# Limits and scaling of the $(ps|ss)$ electron-repulsion integral

## 1. The starting integral

Lengths are in bohr, Gaussian exponents in bohr$^{-2}$ and energies in hartree. An unnormalised s Gaussian with exponent $a>0$ and centre $\mathbf A$ is $g_a=e^{-a|\mathbf r-\mathbf A|^2}$. The functions $g_b,g_c,g_d$ sit on $\mathbf B,\mathbf C,\mathbf D$. In chemists' notation,

$$(ss|ss)=\iint\frac{g_a(\mathbf r_1)g_b(\mathbf r_1)\,g_c(\mathbf r_2)g_d(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 .$$

Completing the square gives $g_ag_b=K_{AB}\,e^{-p|\mathbf r-\mathbf P|^2}$, with

$$p=a+b,\qquad \mathbf P=\frac{a\mathbf A+b\mathbf B}{p},\qquad K_{AB}=e^{-ab|\mathbf A-\mathbf B|^2/p}.$$

We treat this product as a positive cloud of charge $S_{AB}=(\pi/p)^{3/2}K_{AB}$. The second pair defines $q$, $\mathbf Q$, $K_{CD}$ and $S_{CD}$ in the same way.

Convolving the clouds shows that $\mathbf r_1-\mathbf r_2$ has a Gaussian distribution with centre $\mathbf X=\mathbf P-\mathbf Q$ and exponent $\rho=pq/(p+q)$. By Gauss's law, the mean inverse distance is $\operatorname{erf}(\sqrt\rho\,X)/X$, where $X=|\mathbf X|$. Define

$$F_m(T)=\int_0^1t^{2m}e^{-Tt^2}dt,\qquad T=\rho X^2 .$$

In terms of these Boys functions the mean is $2\sqrt{\rho/\pi}\,F_0(T)$, so

$$(ss|ss)=\frac{2\pi^{5/2}K_{AB}K_{CD}}{pq\sqrt{p+q}}\,F_0(T).\tag{1}$$

Differentiating under the integral sign, and separately integrating by parts, gives

$$\frac{dF_m}{dT}=-F_{m+1},\qquad 2TF_{m+1}=(2m+1)F_m-e^{-T}.\tag{2}$$

## 2. One derivative makes a p function

The p Gaussian along axis $i$, written with a subscript to distinguish it from the exponent sum $p$, is

$$p_i=(r_i-A_i)\,g_a=\frac1{2a}\frac{\partial g_a}{\partial A_i}.$$

The Coulomb operator does not contain $\mathbf A$, so the same derivative turns (1) into $(p_is|ss)$.

> **Predict.** Which factors of (1) depend on $\mathbf A$, and how many terms will appear?

Two factors do: $K_{AB}$, and $F_0$ through $\mathbf P$. Since $\mathbf P-\mathbf A=b(\mathbf B-\mathbf A)/p$ and $\partial P_i/\partial A_i=a/p$,

$$\frac1{2a}\frac{\partial K_{AB}}{\partial A_i}=(P-A)_iK_{AB},\qquad \frac1{2a}\frac{\partial T}{\partial A_i}=\frac\rho p(P-Q)_i .$$

The product rule and (2) give the Boys differentiation formula, valid for all positive exponents and all positions of the centres:

$$(p_is|ss)=\frac{2\pi^{5/2}K_{AB}K_{CD}}{pq\sqrt{p+q}}\left[(P-A)_iF_0(T)-\frac\rho p(P-Q)_iF_1(T)\right].\tag{3}$$

## 3. Dimensional analysis

> **Predict.** Multiply all centre coordinates by $\lambda$ and divide all exponents by $\lambda^2$. What power of $\lambda$ does (3) acquire, before and after normalisation?

The quantities $T$, $K_{AB}$, $K_{CD}$ and $\rho/p$ are unchanged. The prefactor gains $\lambda^5$ and the bracket gains $\lambda$, so (3) scales as $\lambda^6$. The normalising constants are

$$N_s(a)=(2a/\pi)^{3/4},\qquad N_p(a)=2\sqrt a\,N_s(a).$$

One p function and three s functions contribute $\lambda^{-5/2}\lambda^{-9/2}=\lambda^{-7}$. The normalised integral therefore scales as $\lambda^{-1}$, the dimension of a Coulomb energy.

## 4. Small and large $T$

For $T\ll1$ the clouds are separated by much less than $\rho^{-1/2}$. Expanding the exponential in $F_m$ gives

$$F_0=1-\frac T3+O(T^2),\qquad F_1=\frac13\left[1-\frac{3T}5+O(T^2)\right].\tag{4}$$

> **Predict.** At large $T$, is the first correction to the leading power law another power of $T$?

It is exponential. Extend the integral to infinity, subtract the part beyond $t=1$, and integrate that part twice by parts:

$$F_m=\frac{\Gamma(m+\frac12)}{2T^{m+1/2}}-\frac{e^{-T}}{2T}\left[1+\frac{2m-1}{2T}+O(T^{-2})\right].\tag{5}$$

Dropping the terms that contain $e^{-T}$ turns (3) into

$$(p_is|ss)\simeq S_{AB}S_{CD}\left[\frac{(P-A)_i}{X}-\frac{X_i}{2pX^3}\right].$$

To read this, split $r_i-A_i$ into $(P-A)_i+(r_i-P_i)$. The first piece makes a cloud of charge $(P-A)_iS_{AB}$. The second makes a neutral cloud with dipole moment $S_{AB}/(2p)$. We therefore call the $F_0$ part of (3) the *charge term* and the $F_1$ part the *dipole term*.

A *crossover* will mean the point where two leading limiting forms are equal. Setting $1/(2m+1)$ equal to the first term of (5) gives

$$T_m^\times=\Gamma\!\left(m+\tfrac32\right)^{2/(2m+1)},$$

which is 0.785 for $F_0$ and 1.21 for $F_1$. Both leading forms lie above $F_m$ for $T>0$, because $F_m$ decreases and the subtracted part in (5) is positive.

## 5. A p polarisation function on H₂

Place nucleus 1 at the origin and nucleus 2 at distance $R$ along $+z$. Each carries one normalised s Gaussian, $s_1$ or $s_2$, of exponent $b$. Nucleus 1 also carries a normalised $p_z$ Gaussian, called $z_1$, of exponent $a$, whose positive lobe faces nucleus 2.

The assumed model parameters are $R=$ 1.4 bohr, $a=$ 1.1 bohr$^{-2}$ and $b=$ 0.4 bohr$^{-2}$. All the numbers that follow belong to this model.

Now $q=2b$ and $\rho=2b(a+b)/(a+3b)=$ 0.522 bohr$^{-2}$. After normalisation, the factor in front of the bracket in (3) is

$$4\sigma\sqrt{\frac{a\rho}{\pi}}\,K_{AB}K_{CD},\qquad \sigma=\left(\frac{2\sqrt{ab}}{a+b}\right)^{3/2}.$$

> **Predict.** Six distinct integrals contain $z_1$ and three s functions. Which vanishes, which have no charge term, and which has a negative dipole term?

The integral $(z_1s_1|s_1s_1)$ vanishes because $\mathbf P=\mathbf A=\mathbf Q$. The other five follow, with the last three columns in hartree.

| Integral | $(P-A)_z$ | $(P-Q)_z$ | $T$ | Charge term | Dipole term | Total |
|---|---|---|---|---|---|---|
| $U=(z_1s_1\vert s_2s_2)$ | 0 | $-R$ | 1.02 | 0 | 0.1296 | 0.1296 |
| $(z_1s_1\vert s_1s_2)$ | 0 | $-R/2$ | 0.256 | 0 | 0.0670 | 0.0670 |
| $(z_1s_2\vert s_1s_1)$ | $bR/p$ | $bR/p$ | 0.0727 | 0.2917 | -0.0332 | 0.2585 |
| $(z_1s_2\vert s_1s_2)$ | $bR/p$ | $(b-a)R/(2p)$ | 0.0557 | 0.1982 | 0.0198 | 0.2180 |
| $W=(z_1s_2\vert s_2s_2)$ | $bR/p$ | $-aR/p$ | 0.550 | 0.2520 | 0.0692 | 0.3212 |

In the third row the second cloud lies on the negative side of the dipole, so the dipole term is negative. The total stays positive because $F_1<F_0$ and $\rho<p$.

## 6. Varying the bond length: the integral $U$

With $T=\rho R^2$, the first row factorises as

$$U=\mu E(\rho),\qquad \mu=\frac{\sigma\sqrt a}{p},\qquad E(\rho)=\frac4{\sqrt\pi}\rho^{3/2}R\,F_1(\rho R^2).\tag{6}$$

Here $\mu=$ 0.582 bohr is the dipole moment of $z_1s_1$. The factor $E$ equals $-\partial_R[\operatorname{erf}(\sqrt\rho R)/R]$, the field of a unit Gaussian charge.

> **Predict.** How does $U$ behave at short and long $R$? Can it be monotonic?

Inserting (4) and (5) gives

$$U\simeq\frac{4\mu\rho^{3/2}R}{3\sqrt\pi}\left(1-\frac{3T}5\right)\quad(T\ll1),$$

$$U\simeq\frac\mu{R^2}\left(1-2\sqrt{\frac T\pi}\,e^{-T}\right)\quad(T\gg1).$$

Thus $U$ rises linearly and later falls as $R^{-2}$, with a crossover at $R^\times=\sqrt{T_1^\times/\rho}=$ 1.52 bohr. To locate the maximum, use (2) to write

$$\frac{d\ln F_1}{d\ln T}=\kappa-\frac32,\qquad \kappa(T)=\frac{e^{-T}}{2F_1(T)}.$$

The product $e^TF_1=\int_0^1t^2e^{T(1-t^2)}dt$ increases from $1/3$ without bound, so $\kappa$ falls monotonically from $3/2$ to 0. Define the slope $n_x=\partial\ln U/\partial\ln x$ for each parameter $x$. Then

$$n_R=2\kappa-2,$$

which runs from 1 to $-2$. There is a single maximum, at $\kappa=1$, where $T=$ 0.937 and $R=$ 1.34 bohr.

At the assumed bond length, the leading linear law overestimates $U$ by a factor of 1.78 and the inverse-square law by a factor of 2.29. An error below 1% requires $R<$ 0.178 bohr for the first and $R>$ 3.30 bohr for the second.

Inserting (4) and (5) into (6) gave two leading laws, which appear on logarithmic axes as straight lines of slope 1 and $-2$, plotted with the full $U(R)$ at fixed $a=$ 1.1 bohr$^{-2}$ and $b=$ 0.4 bohr$^{-2}$. The full curve stays below both lines, joining the first at short range and the second at long range. Its maximum at $R=$ 1.34 bohr and the assumed bond length of 1.4 bohr both lie close to the crossover at 1.52 bohr, where neither law is accurate.

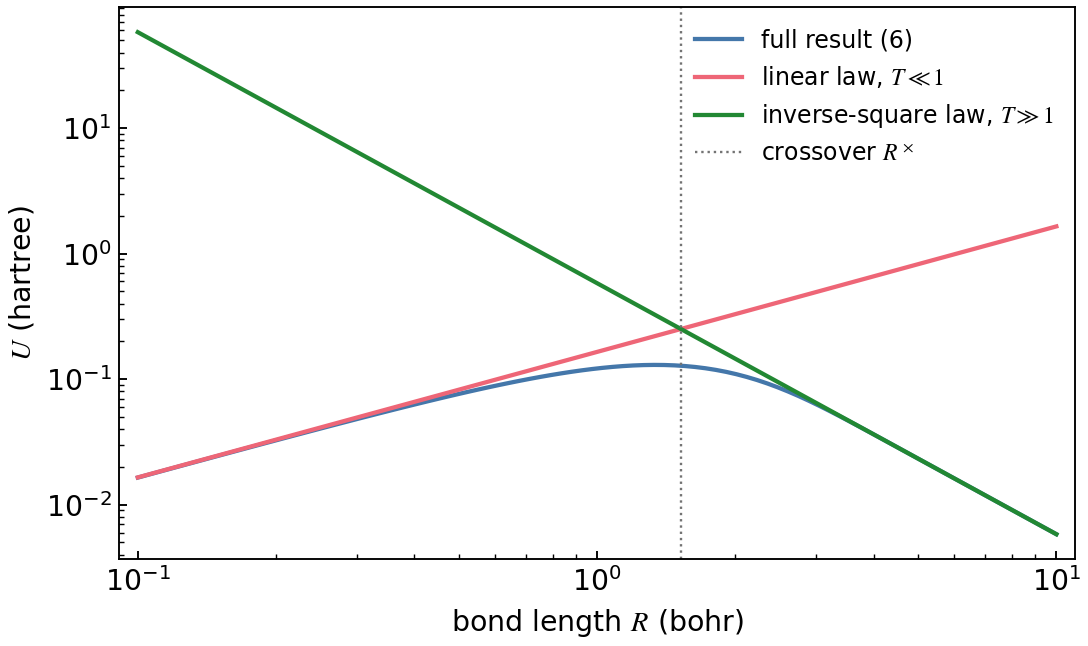

## 7. Varying the bond length: the integral $W$

> **Predict.** In $W$ the first pair spans both nuclei. Does $W$ also decay as a power of $R$?

It decays as a Gaussian, because $K_{AB}$ now depends on $R$. With $\eta=2a/(a+3b)$ and $T=\rho a^2R^2/p^2$,

$$W=4\sigma\sqrt{\frac{a\rho}\pi}\,\frac{bR}p\,e^{-abR^2/p}\left[F_0(T)+\eta F_1(T)\right].$$

As $R\to0$, expanding the exponential and using (4) gives

$$W\simeq4\sigma\sqrt{\frac{a\rho}\pi}\,\frac{bR}p\left(1+\frac\eta3\right)\left[1-\frac{abR^2}p-\frac{5+3\eta}{5(3+\eta)}T\right].$$

For $T\gg1$, the factor $R$ cancels the $1/R$ from $F_0$:

$$W\simeq\frac{2\sigma b}{\sqrt a}\,e^{-abR^2/p}\left[1+\frac p{2abR^2}\right].$$

The leading correction is now a power, supplied by the dipole term. The ratio $W/U$ starts at $(5a+9b)/[2(a+b)]=$ 3.03 and tends to zero at long range. Solving $W=U$ gives $R=$ 2.81 bohr.

## 8. Varying the exponents

Put $y=a/b$ and $\beta=bR^2$. By the scaling of Section 3, $U/\sqrt b$ is a function of these two pure numbers. The ingredients of (6) become

$$\mu=\frac{2^{3/2}}{\sqrt b}\frac{y^{5/4}}{(1+y)^{5/2}},\qquad \rho=2b\,\frac{1+y}{3+y},\qquad \frac{\partial\ln E}{\partial\ln\rho}=\kappa .$$

### The p exponent

> **Predict.** At fixed $b$ and $R$, does a very diffuse or a very tight p function give a large $U$?

Neither does: $\rho$ stays between $2b/3$ and $2b$, while $\mu$ vanishes at both ends. For $y\ll1$, use $\rho\simeq(2b/3)(1+2y/3)$ to obtain

$$U\simeq\frac{2^{3/2}}{\sqrt b}E(2b/3)\,y^{5/4}\left[1-\left(\frac52-\frac23\kappa(2\beta/3)\right)y\right].$$

For $y\gg1$, use $\rho\simeq2b(1-2/y)$ to obtain

$$U\simeq\frac{2^{3/2}}{\sqrt b}E(2b)\,y^{-5/4}\left[1-\left(\frac52+2\kappa(2\beta)\right)\frac1y\right].$$

The leading forms cross at $y^\times=[E(2b)/E(2b/3)]^{2/5}$, which is 1.55 in the model. Since $0<\kappa<3/2$, this crossover lies between 1 and $3^{3/5}$ for every $R>0$.

> **Predict.** The dipole $\mu$ is largest at $y=1$. On which side of that does $U$ peak?

It peaks at larger $y$, because $E$ increases with $\rho$ and $\rho$ increases with $y$. Adding the logarithmic derivatives gives

$$n_a=\frac54\,\frac{1-y}{1+y}+\frac{2y\,\kappa(\rho R^2)}{(1+y)(3+y)}.$$

This vanishes when $5(y+2-3/y)=8\kappa$. The left side rises with $y$ and the right side falls, so the root is unique. It moves from $(1+2\sqrt{19})/5=$ 1.94 as $R\to0$ to 1 as $R\to\infty$. In the model it is $y=$ 1.56, or $a=$ 0.625 bohr$^{-2}$.

### The s exponent

> **Predict.** At fixed $a$ and $R$, can you read off the dependence on $b$ from the powers $y^{\pm5/4}$ alone?

You cannot, because $\beta$ and the overall factor $\sqrt b$ change too. For $b\ll a$ and $bR^2\ll1$, we have $\rho\simeq2b(1-2b/a)$, and (4) applies:

$$U\simeq\frac{32R\,b^{9/4}}{3\sqrt\pi\,a^{5/4}}\left[1-\frac{11b}{2a}-\frac65bR^2\right].$$

For $b\gg a$ and $bR^2\gg1$, equation (5) gives $U\simeq\mu/R^2$, so

$$U\simeq\frac{2^{3/2}a^{5/4}}{R^2\,b^{7/4}}\left[1-\frac{5a}{2b}\right].$$

These leading forms cross at $b^\times=(3\sqrt{2\pi}/16)^{1/4}a^{5/8}R^{-3/4}$.

## 9. Where the model sits

> **Predict.** Given $n_R$ and $n_a$, can you find $n_b$ without differentiating (6) again?

Section 3 gives $U(a/\lambda^2,b/\lambda^2,\lambda R)=U(a,b,R)/\lambda$. Differentiating at $\lambda=1$ yields

$$n_R-2n_a-2n_b=-1 .$$

With $\kappa=$ 0.961 in the model, all three slopes follow.

| Parameter | Model value | Crossover | Slope at small values | Slope in the model | Slope at large values |
|---|---|---|---|---|---|
| $R$ (bohr) | 1.4 | 1.52 | $1$ | −0.0790 | $-2$ |
| $a$ (bohr$^{-2}$) | 1.1 | 0.621 | $5/4$ | −0.338 | $-5/4$ |
| $b$ (bohr$^{-2}$) | 0.4 | 0.683 | $9/4$ | 0.799 | $-7/4$ |

Each parameter lies within a factor of two of its crossover, and each slope lies between its two limits. For equal small fractional changes, $U$ responds most to the s exponent and least to the bond length.